Dear colleague,

Of the atoms deposited on a terrace of width L, the fraction that ends in the ascending step is (L/2 + d_down)/(L + d_up + d_down), where d_up and d_down are the attachment lengths of the ascending and the descending step. I shall derive this for you from the diffusion equation, connect the two lengths to energy barriers, bound the error made by holding the steps still, and put in numbers for a model of indium on InP(001).

Take a surface with straight, parallel, equally spaced steps of height h and a miscut angle θ, so that the terrace width is L = h/tan θ. Let x run across the steps in the downhill direction, and let one terrace occupy 0 < x < L. At x = 0 an adatom on this terrace meets a step that rises to the next higher terrace, which I call the ascending step. At x = L it meets a step that drops to the next lower terrace, the descending step. The labels "up" and "down" name the step as seen from the terrace: an atom that joins the ascending step stays on its own level, while one that joins the descending step goes down over the edge. Each step is ascending for the terrace in front of it and descending for the terrace behind it, and growth moves it towards +x.

My premises are these.

1. The metal-organic precursor releases group-III adatoms at a constant, uniform rate F per unit area. The group-V supply suffices to turn each captured adatom into one formula unit of crystal, which adds an area Ω to the layer behind the step.

2. The adatoms are dilute and independent. Their number per unit area, n, does not vary along the steps, and they diffuse across the terrace with a constant coefficient D. They neither desorb nor form islands.

3. Attachment is of first order and irreversible. Per unit length and time, the ascending step captures k_up n(0) atoms and the descending step k_down n(L), and neither releases any. The coefficients k_up and k_down are positive constants with the dimension of a velocity.

4. The steps are impermeable: no adatom passes from one terrace to the next, so each terrace can be solved separately.

5. The density is stationary, and the steps are treated as fixed while it is calculated. I shall remove the second half of this premise further on.

I count the diffusion current j as positive towards +x and write a prime for d/dx. Fick's law gives j = −D n′. By premises 1 and 2, deposition is the sole source on the terrace and there is no sink between the steps, so conservation of atoms reads ∂n/∂t = −∂j/∂x + F. In the stationary state this becomes

j′ = F, or D n″ + F = 0.   (1)

Let J_up and J_down be the numbers of atoms captured per unit length and time by the two steps, both counted as positive. The net current at x = 0 runs towards −x, and that at x = L towards +x. By premise 4 the net current into a step equals the rate of capture there, so premise 3 gives

J_up = −j(0) = D n′(0) = k_up n(0),
J_down = j(L) = −D n′(L) = k_down n(L).   (2)

Now define the attachment lengths

d_up = D/k_up,   d_down = D/k_down.   (3)

The boundary conditions (2) then take the form

n(0) = d_up n′(0),   n(L) = −d_down n′(L).   (4)

You can read these geometrically: the tangent to the density profile at either edge reaches zero one attachment length beyond that edge. A step that captures slowly has a small k and a long attachment length.

Integrate (1) once, starting from j(0) = −J_up:

j(x) = −J_up + F x.   (5)

At x = L this gives the balance of atoms,

J_up + J_down = F L.   (6)

I may therefore define the feeding fractions f_up = J_up/(F L) and f_down = J_down/(F L), whose sum is 1.

Next insert j = −D n′ in (5), which gives D n′ = J_up − F x, and integrate again. The constant of integration is fixed by the first condition in (2), which says D n(0) = d_up J_up. Hence

D n(x) = J_up (x + d_up) − F x²/2.   (7)

One unknown, J_up, remains. The second condition in (2) says D n(L) = d_down J_down, and by (6) J_down = F L − J_up. Equating this value of D n(L) with the one from (7),

J_up (L + d_up) − F L²/2 = d_down (F L − J_up).

Collect the terms in J_up on the left:

J_up (L + d_up + d_down) = F L (L/2 + d_down).

The bracket on the left is positive, so the solution exists and is unique. Dividing by F L, and using f_down = 1 − f_up, we have the result:

f_up = (L/2 + d_down)/(L + d_up + d_down),
f_down = (L/2 + d_up)/(L + d_up + d_down).   (8)

Under premises 1 to 5 it holds for any positive L, d_up and d_down. The deposition rate has cancelled, and D enters through the two attachment lengths alone.

The density follows on putting J_up = F L f_up into (7):

n(x) = (F/D) [f_up L (x + d_up) − x²/2].   (9)

This parabola is concave and has the positive end values d_up J_up/D and d_down J_down/D, so it is positive across the whole terrace. By (5) the current vanishes at x_m = f_up L, where the density has its maximum,

n_max = (F/D) x_m (x_m/2 + d_up).   (10)

The net current runs towards the ascending step for x < x_m and towards the descending step for x > x_m. The maximum thus divides the terrace in the ratio of the feeding fractions.

A second route shows you why the length of the opposite step stands in each numerator of (8). Replace the uniform deposition by a line source at x = y, which sends a current J₁ to the left and J₂ to the right. On each side the current is constant and the density is linear. By (4) the left line extrapolates to zero at x = −d_up and the right line at x = L + d_down. The two lines must meet at the source, so

D n(y) = J₁ (y + d_up) = J₂ (L − y + d_down).

The probability that an atom released at y ends in the ascending step is therefore

p(y) = J₁/(J₁ + J₂) = (L − y + d_down)/(L + d_up + d_down).   (11)

A longer d_down obstructs the exit on the right and so raises the share of the left. Because the adatoms are independent, f_up is the average of p(y) over the terrace. As p is linear in y, its average is its value at y = L/2, which is (8) again.

Subtracting the two fractions gives the asymmetry,

f_up − f_down = 2 f_up − 1 = (d_down − d_up)/(L + d_up + d_down).   (12)

The ascending step takes more than half when d_down > d_up, that is, when k_up > k_down. Equal lengths give equal shares, however long they are. For L → ∞ at fixed lengths both fractions tend to 1/2. For L → 0 the fraction f_up tends to d_down/(d_up + d_down) = k_up/(k_up + k_down), so the capture coefficients set the division. For d_down → ∞ at fixed L and d_up the descending step is closed and f_up tends to 1.

By (12), raising the miscut, which shortens L, increases the magnitude of any asymmetry. For unequal lengths that do not depend on the miscut, 1/(2 f_up − 1) is a straight line in L, with slope 1/(d_down − d_up) and intercept (d_up + d_down)/(d_down − d_up). If you know f_up at two terrace widths, you can therefore recover both lengths.

To connect the lengths to barriers I add a hopping model. Let the terrace be a square lattice of spacing a, with Ω = a², made of N rows parallel to the steps at x_i = (i − 1/2) a, where i = 1, …, N and L = N a. An adatom hops to each neighbouring site at a rate w. It is captured from row 1 by the ascending step at a rate w_up, and from row N by the descending step at a rate w_down. Hops along a row leave the density ρ_i of that row, counted per unit area, unchanged. The stationary balances for an interior row and for row 1 are

w (ρ_(i+1) − 2ρ_i + ρ_(i−1)) + F = 0,
w (ρ_2 − ρ_1) − w_up ρ_1 + F = 0.   (13)

The second equation takes the form of the first if I introduce an auxiliary value ρ_0 that obeys

w (ρ_1 − ρ_0) = w_up ρ_1.   (14)

Set D = w a² and try ρ_i = n(x_i) + F a²/(8D), with n(x) a parabola that satisfies (1). The second difference of a parabola is a² n″, so the interior equations are satisfied. Expanding about x = 0 gives n(±a/2) = n(0) ± (a/2) n′(0) − F a²/(8D), and therefore

ρ_1 = n(0) + (a/2) n′(0),   ρ_0 = n(0) − (a/2) n′(0).

Condition (14) becomes w a n′(0) = w_up [n(0) + (a/2) n′(0)], or n(0) = a (w/w_up − 1/2) n′(0). This is the first condition in (4), with d_up = a (w/w_up − 1/2). Reflecting the terrace about its middle gives the second, with w_down in place of w_up. Row 1 holds a ρ_1 atoms per unit length of step, so the capture rate is a w_up ρ_1 = a w (ρ_1 − ρ_0) = D n′(0), as in (2). The lattice therefore has the feeding fractions (8).

Let the three rates follow the Arrhenius law with a common prefactor, and let E_up ≥ 0 and E_down ≥ 0 be the amounts by which the two attachment barriers exceed the barrier for a terrace hop. With T the temperature and k_B Boltzmann's constant, w/w_up = exp(E_up/(k_B T)), and likewise for the descending step. Then

d_up = a [exp(E_up/(k_B T)) − 1/2],
d_down = a [exp(E_down/(k_B T)) − 1/2].   (15)

The common prefactor and the terrace barrier have dropped out. By (12) and (15), the step with the lower attachment barrier receives the larger share. I adopt (15) as the definition of the two lengths also when L is not a whole multiple of a.

Now let the steps move. In an equally spaced train each step collects J_up from the terrace in front and J_down from the terrace behind, so by (6) its speed is

v = Ω (J_up + J_down) = Ω F L.   (16)

The speed of such a train is thus independent of how the flux is divided. In the frame that moves with the steps the current is j = −D n′ − v n. I take the density to be stationary in this frame and keep the capture laws −j(0) = k_up n(0) and j(L) = k_down n(L). Equations (5) and (6) still hold, and now

D n′ + v n = J_up − F x.

Define P = v L/D = Ω F L²/D. Multiply by exp(v x/D), which turns the left side into the derivative of D n exp(v x/D), and integrate from 0 to L with u = x/L:

D n(L) exp(P) − D n(0) = J_up L I₀ − F L² I₁,

where I₀ = ∫₀¹ exp(P u) du and I₁ = ∫₀¹ u exp(P u) du. Substituting D n(0) = d_up J_up and D n(L) = d_down (F L − J_up), and solving for J_up/(F L), gives the fraction for moving steps,

f_mov = [L I₁ + d_down exp(P)]/[L I₀ + d_up + d_down exp(P)].   (17)

At P = 0 we have I₀ = 1 and I₁ = 1/2, and (8) returns. Since 1 ≤ exp(P u) ≤ exp(P) over the range of integration, the numerator and the denominator of (17) each lie between their value at P = 0 and exp(P) times that value. Consequently

exp(−P) ≤ f_mov/f_up ≤ exp(P).   (18)

Holding the steps still therefore changes the fraction by a relative amount of at most exp(P) − 1.

The division of the flux does affect the step speeds once the terraces differ in width. Return to premise 5 and apply (8) to each terrace at its current width. Let terrace m, of width L_m, lie between step m on its left and step m + 1 on its right. Then

v_m = Ω [J_up(L_m) + J_down(L_(m−1))],   dL_m/dt = v_(m+1) − v_m.

Take widths that alternate between L + δ and L − δ, and write Δ(L) = J_up − J_down, which by (12) equals F L (d_down − d_up)/(L + d_up + d_down). For a terrace of width L + δ the equations of motion give dδ/dt = Ω [Δ(L − δ) − Δ(L + δ)]. To first order in δ the right side is −2Ω (dΔ/dL) δ, so

dδ/dt = −Γ δ,   Γ = 2ΩF (d_down² − d_up²)/(L + d_up + d_down)².   (19)

The alternation decays when the ascending step takes the larger share. It grows, drawing the steps together in pairs, when the descending step does.

For the numerical illustration, take In on InP(001) with a miscut of 0.2°, at T = 900 K and a growth rate ΩF of 1 monolayer per second, a monolayer being a layer of thickness h. I represent the surface by the model above, with these assumed parameters: h = 0.3 nm, a = 0.4 nm, D = 10⁻⁶ cm²/s, E_up = 0.1 eV and E_down = 0.4 eV. The numbers that follow belong to this model and are not measured properties of InP.

The terrace width is L = 85.9 nm, and k_B T = 77.6 meV. Equation (15) gives d_up = 1.25 nm and d_down = 69.3 nm, and (8) then gives

f_up = 0.717,   f_down = 0.283.

The density peaks at x_m = 61.7 nm from the ascending step. By (10) the occupation per site there is Ω n_max = 1.98 × 10⁻⁵, which agrees with the premise of dilute adatoms. At the edges Ω n(0) = 7.72 × 10⁻⁷ and Ω n(L) = 1.68 × 10⁻⁵: the density is higher at the descending step, although that step receives fewer atoms. The parameter for step motion is P = 7.39 × 10⁻⁵, so by (18) the motion changes f_up by a relative amount of at most 7.39 × 10⁻⁵. By (19) a small alternation of the terrace widths decays at the rate Γ = 0.392 s⁻¹, falling by a factor e during the growth of 2.55 monolayers.

Each step of the equally spaced train advances at v = 85.9 nm/s. Of this, 24.3 nm/s is supplied by indium that comes down over the edge from the terrace behind, and 61.7 nm/s by indium from the terrace in front, which delivers 71.7 % of its atoms to its ascending step.

The ascending step takes nearly all the atoms on narrow terraces and little more than half on wide ones, as you can see where I plot the fractions (8) against L with d_up = 1.25 nm and d_down = 69.3 nm held fixed. The fraction f_up falls from its limit of 0.982 for L → 0 towards 1/2, and is halfway between the two at L = d_up + d_down = 70.5 nm. The terrace of my example, marked at L = 85.9 nm, lies in this crossover, where the division is sensitive to the miscut.

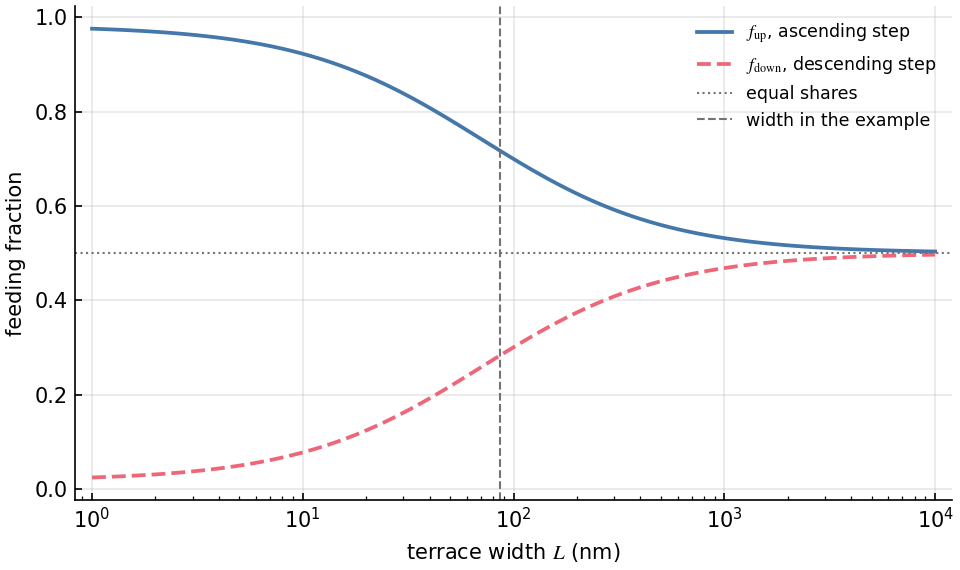

